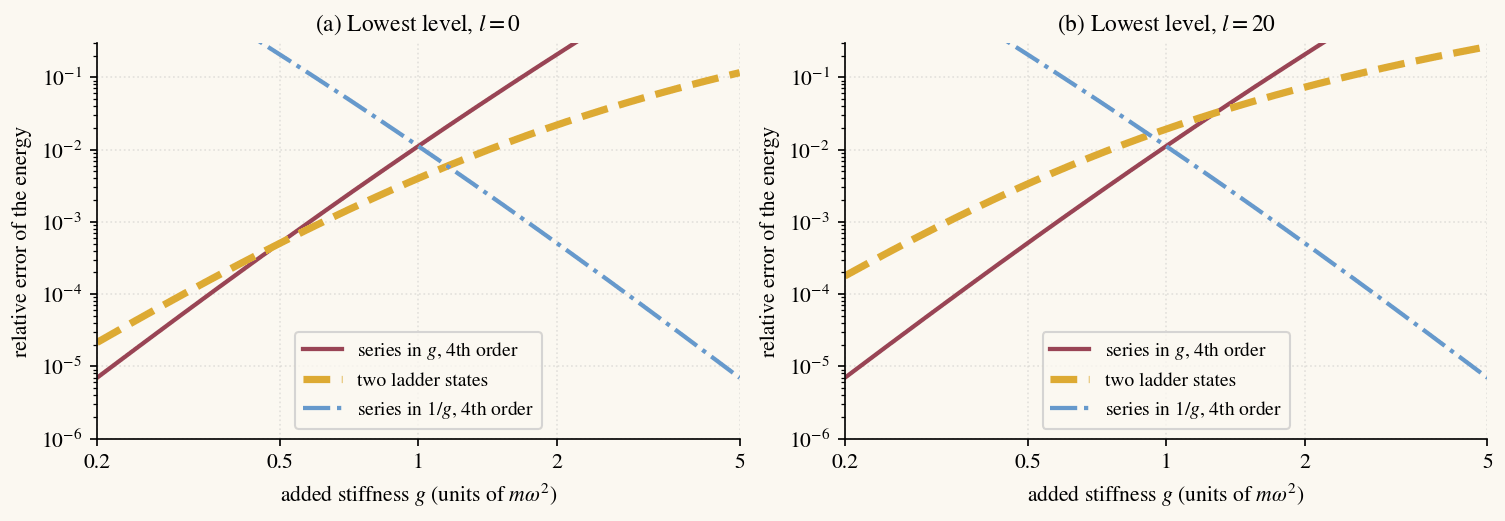

The energies are in. The system is a particle in a three-dimensional harmonic well of frequency $\omega$, with a second spring added so that the total stiffness is $(1+g)\,m\omega^2$. The lowest level with angular momentum $l$ is known exactly, $E=(l+\tfrac32)\sqrt{1+g}$ in units of $\hbar\omega$, so each approximation can be given an honest error.

There are three candidates:

- **Dark red:** expand in $g$ about the original well, through fourth order.
- **Light blue:** let the added spring set the scale and expand in $1/g$, also through fourth order.
- **Yellow:** keep only the two lowest states of the original well with this $l$ and diagonalize the $2\times2$ matrix.

In panel (a) I follow whichever curve is lowest, from left to right. The lead changes twice, and yellow holds the middle stretch. I mark its two ends on the $g$ axis: that is where two states are worth having.

In panel (b) the same walk has only one change of lead. Red hands over directly to blue, and their crossing lies below the yellow curve. Red and blue haven't moved between the panels; only yellow has gone up.

That red and blue stay put is easy to explain. Every term of either series carries the same factor $l+\tfrac32$ as the exact energy, so it drops out of the relative error. But why should the matrix care about $l$?

**Suspicion: the missing third state.** The added spring couples each state only to its neighbours on the ladder. The ground state can still feel the third state by going up two steps and back down. That takes four couplings, so the loss should first appear at order $g^4$. Red includes that order in full and first fails at $g^5$. This fits the left side of both panels, where yellow is the shallower curve and lies above red.

Now the size. The couplings are $\tfrac g2\sqrt{l+\tfrac32}$ for the first step and $\tfrac g2\sqrt{2(l+\tfrac52)}$ for the second. The intermediate states lie 2, 4 and again 2 above the ground state. The energy lowering that the matrix misses is therefore

$$
\Delta E\approx\frac{\tfrac{g^2}{4}(l+\tfrac32)\cdot\tfrac{g^2}{4}\,2(l+\tfrac52)}{2\cdot4\cdot2}
=\frac{g^4}{128}(l+\tfrac32)(l+\tfrac52).
$$

Divide by the unperturbed energy $l+\tfrac32$, and one factor of $l$ survives:

$$
\text{relative error}\approx\frac{g^4}{128}\left(l+\tfrac52\right).
$$

Between the panels yellow should rise by $22.5/2.5=9$, just short of a decade. I check this at the left edge, where $g$ is smallest, by carrying the height of yellow's starting point from (a) across to (b). The jump is about right.

The absolute values are less good. At $g=0.2$ the formula gives $3.1\times10^{-5}$ and $2.8\times10^{-4}$, both roughly one and a half times what is drawn. I had left out that the added spring also spreads the ladder: each gap grows by $1+g/2=1.1$, and three gaps stand in the denominator. The exact energy I should divide by is larger too, by $\sqrt{1.2}=1.095$. Together these reduce the estimates by $1.1^3\times1.095=1.46$, to $2.1\times10^{-5}$ and $1.9\times10^{-4}$. That is close enough to the curves for me to believe the missing state.

**What the factor of $l$ means.** This ladder has the same energies and couplings as the one built on the ground state of $2l+3$ independent one-dimensional oscillators, when all their springs are stiffened together. The second ladder state then has one pair of quanta, shared among all the oscillators. Two pairs at once need the third state. With 3 oscillators the omission is mild; with 43 it hurts, because the matrix forbids one oscillator to respond while another is already responding. Quantum chemists know this failure from configuration interaction cut off at double excitations: the error per particle grows with the number of particles. Here a single particle shows it, with angular momentum playing the part of system size.

**Where does yellow lose its stretch?** The hardest place for the two series is $g=1$, where they are equally good, so I test yellow there. The $2\times2$ matrix gives

$$
E_{2\times2}=\tfrac32\left(l+\tfrac52\right)-\sqrt{\tfrac94+\tfrac14\left(l+\tfrac32\right)}.
$$

For $l=6$ this is $10.719$ against the exact $10.607$, an error of 1.06%. For $l=7$ it is $12.158$ against $12.021$, or 1.14%. The series are off by 1.12%. So the two-state matrix still wins a sliver around $g=1$ at $l=6$, and has lost it at $l=7$.

For my own use: red for a weak added spring, blue for a strong one, at any $l$. The small matrix is for the middle, and only at low $l$. If I need the middle at high $l$, the next thing to try is a third state.